Dirac square well: a wrong matching rule and its repair

1. Premises

Units: ħ = c = 1 up to section 7. One particle of mass m > 0 moves on a line in a fixed potential energy V(x):

  H = σ_x p + σ_z m + V(x),  p = −i d/dx,
  V = −V₀ for |x| < a,  V = 0 for |x| > a,  V₀ > 0.

The σ are the Pauli matrices, with σ_z = diag(1, −1). Write the spinor as ψ = (f, ig). Then Hψ = Eψ reads

  f′ = −(E − V + m) g,   (1a)
  g′ = (E − V − m) f.   (1b)

The coefficients are real, so take f and g real. The probability density is f² + g². Bound levels are sought in the gap −m < E < m. Abbreviations:

  ε = E + m,  η = E + V₀,  κ = √(m² − E²),  q = √(η² − m²).

Here ε is the height of a level above the lower continuum. Where V is constant, (1a) and (1b) combine to

  f″ + [(E − V)² − m²] f = 0.   (2)

V is even, so choose f even and g odd, or the reverse. "Even" and "odd" refer to f. Matching at x = a then suffices. For x > a the normalisable solution is f ∝ exp(−κx).

Wanted: the levels N = 1, 2, …, and the depth U_N at which level N reaches E = −m. The well is called supercritical for V₀ > U₁.

2. The attempt (wrong)

This attempt is wrong, and so is its answer. Its lines are labelled W, and its results carry a superscript w.

Equation (2) has the form of a Schrödinger equation on each side of the wall. Join the two sides by equating logarithmic derivatives:

  f′/f at a− = f′/f at a+ = −κ.   (W1)

For η ≤ m the inner solutions (cosh, sinh, a constant or x) have f′/f ≥ 0 at the wall and cannot meet −κ. So η > m, and inside f = cos qx or sin qx. Line (W1) gives

  tan qa = κ/q (even),  −cot qa = κ/q (odd).   (W2)

Since −cot qa = tan(qa − π/2), both cases fit in one line, with odd N for even f and even N for odd f:

  qa = (N − 1)π/2 + arctan(κ/q).   (W3)

Let E → −m, so that κ → 0. For N ≥ 2, q stays away from zero and the arctangent vanishes. For N = 1, q tan qa = κ forces q → 0. In both cases qa → (N − 1)π/2. At E = −m one has q² = (V₀ − m)² − m², so

  Uʷ_N = m + √(m² + (N − 1)²π²/(4a²)).   (W4, wrong)

In particular Uʷ₁ = 2m: the attempt makes a well of any width supercritical at the same depth.

3. The symptom

The wide-well limit gives no warning. As a → ∞ at fixed N, (W4) tends to 2m. At that depth the bottom of the positive-energy band inside, m − V₀, meets the top of the negative-energy continuum outside, −m.

Test the direction in which the level moves instead. H is self-adjoint, and ∂H/∂V₀ is −1 inside the well and 0 outside. For a normalised, non-degenerate bound state the Hellmann–Feynman theorem gives

  dE/dV₀ = −P,   (3)

where P is the integral of f² + g² over |x| < a. As P is a probability, the slope lies between −1 and 0. Deepening the well cannot raise a level.

Now follow the N = 1 solution of (W3) towards its end, ε → 0 at fixed a. There κ ≈ √(2mε), and q tan qa = κ gives q² = κ/a + O(ε). The depth is

  V₀ = √(m² + q²) + m − ε = 2m + √(2mε)/(2ma) + O(ε).

The square root dominates the term linear in ε, so the end point V₀ = 2m is approached from above. Inverting, for V₀ slightly greater than 2m,

  ε ≈ 2ma²(V₀ − 2m)²,  dE/dV₀ ≈ 4ma²(V₀ − 2m) > 0.

This "level" climbs out of the lower continuum as the well deepens. By (3) it would have a negative probability of being in the well. It is not an eigenvalue of H.

4. The faulty line

The fault is (W1). Equation (2) holds on each side of the wall, but not across it. For a smooth V with E − V + m ≠ 0, eliminating g from (1a) and (1b) gives

  [f′/(E − V + m)]′ + (E − V − m) f = 0,

that is,

  f″ + V′f′/(E − V + m) + [(E − V)² − m²] f = 0.   (4)

Equation (2) lacks the term in V′. In the square well V′ is concentrated at the walls, where the matching is done. Using (2) across them solves the Klein–Gordon equation for the potential V in place of the Dirac equation.

The lower component shows the damage. By (1a), g = −f′/(E − V + m). If f and f′ are continuous, as (W1) supposes, then

  g(a+)/g(a−) = (η + m)/(E + m) = 1 + V₀/ε.   (5)

So g jumps, and g′ contains a delta function. The right side of (1b) is bounded and cannot balance it.

5. The mended derivation

Matching. Integrate (1a) and (1b) over a shrinking interval around x = a. V is bounded, so the integrals of the right sides vanish: f and g are both continuous. Hence g/f is continuous, and the rule is

  f′/[(E − V + m) f] at a− = f′/[(E − V + m) f] at a+.   (6)

The factor E − V + m equals η + m inside and E + m outside. Both are positive, so the sign argument of section 2 still excludes η ≤ m.

Levels. For f = cos qx, (6) reads q tan(qa)/(η + m) = κ/(E + m). For f = sin qx, replace tan qa by −cot qa. Therefore

  tan qa = R (even),  −cot qa = R (odd),   (7)

  R = (1 + V₀/ε) κ/q = √[(m − E)(E + V₀ + m)/((m + E)(E + V₀ − m))].

The attempt lost the factor 1 + V₀/ε. This factor tends to 1 as V₀/ε → 0, and it diverges as E → −m at finite depth. With θ = arctan R between 0 and π/2, both parities obey

  Φ ≡ qa − θ = (N − 1)π/2.   (8)

Slope. From the form of R,

  cos²θ = (η − m)(E + m)/(2mV₀),  sin 2θ = qκ/(mV₀).

Use dθ = ½ sin 2θ d(ln R), with ∂(ln R)/∂V₀ = −m/q² and ∂(ln R)/∂E = −m/q² − m/κ². Then

  ∂Φ/∂V₀ = aη/q + κ/(2qV₀),
  ∂Φ/∂E = aη/q + κ/(2qV₀) + q/(2κV₀).

Both are positive. At fixed E, Φ rises from −π/2 at q = 0 to infinity, so each N has one depth for each E in the gap. Along a level Φ is constant, and

  dE/dV₀ = −(2aηV₀κ + κ²)/(2aηV₀κ + κ² + q²).   (9)

This lies between −1 and 0. The level falls monotonically, and the symptom is gone.

Check against (3). Inside, take f = cos(qx − (N − 1)π/2). For x > a, take f = cos θ exp(−κ(x − a)). Obtain g from (1a). The integrals of f² + g² are

  (2aη + κ/V₀)/(η + m) over |x| < a,
  q²/[κV₀(η + m)] over |x| > a.

The first divided by their sum is P, and −P reproduces (9).

Critical depths. Since (η + m)/(η − m) > 1, we have R² > (m − E)/(m + E). So R → ∞ and θ → π/2 as E → −m. By (8), qa → Nπ/2. With q² = (V₀ − m)² − m²,

  U_N = m + √(m² + N²π²/(4a²)).   (10)

Every U_N exceeds 2m, and U₁ grows without bound as the well narrows.

The same condition follows directly at E = −m. Outside the well, (1a) and (1b) become f′ = 0 and g′ = −2mf. A bounded solution needs f = 0 there, with g constant. So f has a node at each wall, and N half waves fit into the width 2a. Line (W1) imposes f′ = 0 instead, an antinode. That loses a quarter wave at each wall and shifts the index by one:

  Uʷ_(N+1) = U_N.

For any V₀ > 2m, (W4) therefore counts one level too many as having reached the lower continuum.

6. Size of the error in the wide well

Take ma → ∞ at fixed N.

Critical depth. Expanding (10) and (W4),

  U_N − 2m ≈ N²π²/(8ma²),
  Uʷ_N − 2m ≈ (N − 1)²π²/(8ma²).

The relative error of the whole depth vanishes:

  (U_N − Uʷ_N)/U_N ≈ (2N − 1)π²/(16m²a²).

The relative error of the excess over 2m does not:

  (U_N − Uʷ_N)/(U_N − 2m) → (2N − 1)/N².

The attempt misses the whole excess for N = 1, and in the limit 3/4 of it for N = 2 and 5/9 for N = 3.

Levels at V₀ = 2m. Here q² = ε(2m + ε) and κ² = ε(2m − ε). The mended rule has cos θ = ε/(2m). The wrong rule has (κ/q)² = (2m − ε)/(2m + ε), so the cosine of twice its arctangent is ε/(2m). Equations (8) and (W3) become

  qa = Nπ/2 − arcsin(ε/(2m)),   (11)
  qa = (2N − 1)π/4 − ½ arcsin(ε/(2m)),   (W5, wrong)

each with ε = √(m² + q²) − m. In both, qa is bounded. Thus ε/m → 0 in the wide well, the arcsines vanish, and

  ε_N ≈ N²π²/(8ma²),  εʷ_N ≈ (2N − 1)²π²/(32ma²),
  εʷ_N/ε_N → (1 − 1/(2N))².

The attempt puts the ground level at one quarter of its true height above the lower continuum. Widening the well does not remove this factor.

The table gives N = 1. The second column comes from (10) and (W4). The last three come from the roots of (11) and (W5) at V₀ = 2m.

  ma | 1 − Uʷ₁/U₁ | ε₁/m | εʷ₁/m | εʷ₁/ε₁
  3 | 0.0605 | 0.120 | 0.0330 | 0.2758
  10 | 0.00609 | 0.0122 | 0.00307 | 0.2526
  30 | 6.84 × 10⁻⁴ | 0.00137 | 3.43 × 10⁻⁴ | 0.2503
  100 | 6.17 × 10⁻⁵ | 1.23 × 10⁻⁴ | 3.08 × 10⁻⁵ | 0.2500

Turning point of the wrong solution. The N = 1 solution of (W3) thus meets V₀ = 2m twice: at εʷ₁ > 0 and at its end point ε = 0. In between it passes a greatest depth and turns back. Reading that depth as the critical one does not save the attempt.

To see this, put z = qa, so that κa = z tan z. For E < 0 the depth is V₀ = √(m² + q²) + √(m² − κ²). As ma → ∞ at fixed z,

  2ma²(V₀ − 2m) → z²(1 − tan²z).

The maximum lies where cos 2z = z tan z, at z = 0.586, and has the value 0.192. By (10), the true limit of 2ma²(U₁ − 2m) is π²/4 = 2.47. The turning point supplies 7.8 % of the true excess.

7. Numbers for a model channel

Take a model two-dimensional semiconductor channel with

  H = v(σ_x p_x + σ_y p_y) + Δσ_z + V(x),

where v is the band velocity and 2Δ the gap. A gate stripe along y is taken to produce the square well. For p_y = 0 the problem is that of section 1, with m → Δ and a → a/(ħv).

Assume Δ = 200 meV, v = 5 × 10⁵ m/s and a half-width a = 15 nm. The width parameter ma becomes Δa/(ħv) = 9.12. The following values belong to this model.

  Quantity | mended | wrong
  U₁ in meV | 402.95 | 400.00
  U₂ in meV | 411.54 | 402.95
  ε₁ at V₀ = 2Δ, in meV | 2.92 | 0.739

The first critical depth is too low by 0.73 %. The height of the ground level above the valence band edge, at V₀ = 2Δ, is too low by 75 %. By (5), the lower component of that wrong state jumps at the wall by a factor of 542.

At a depth V₀ = 401 meV, (W4) declares the well supercritical. By (10) it is subcritical, and (8) places the ground level inside the gap, 1.93 meV above the valence band edge.

A small hump just above V₀ = 2Δ marks the wrong curve in the plot of the depth V₀ that puts the N = 1 solution at height ε, for Δ = 200 meV and Δa/(ħv) = 9.12. That curve meets 2Δ twice, at ε = 0 and at 0.739 meV, and its rising part is the branch that (3) forbids. The mended curve falls monotonically from U₁ = 402.95 meV and crosses 2Δ once, at ε = 2.92 meV.

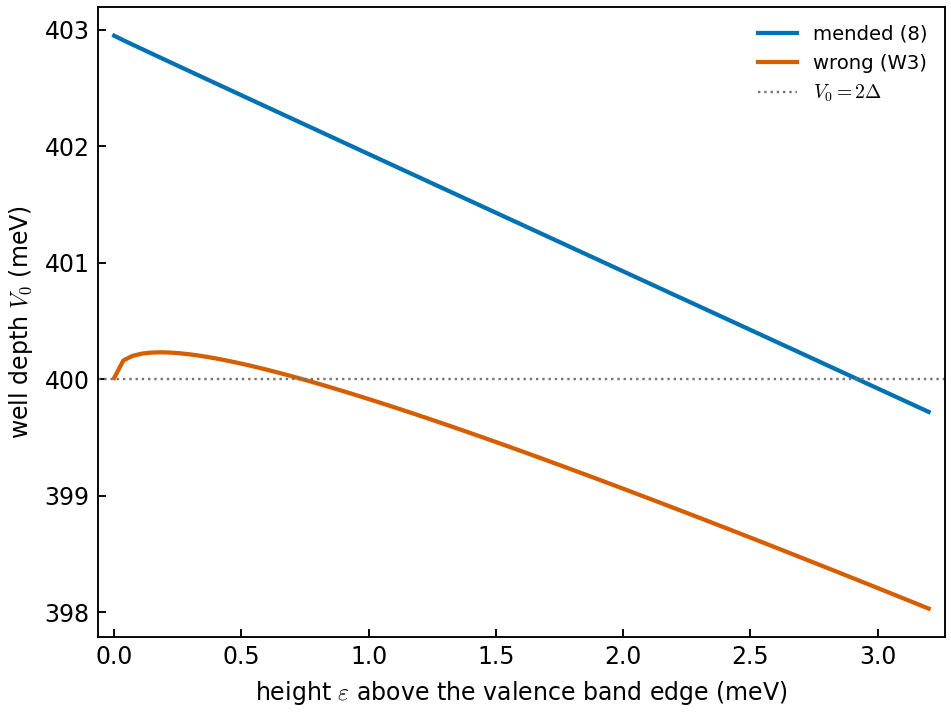

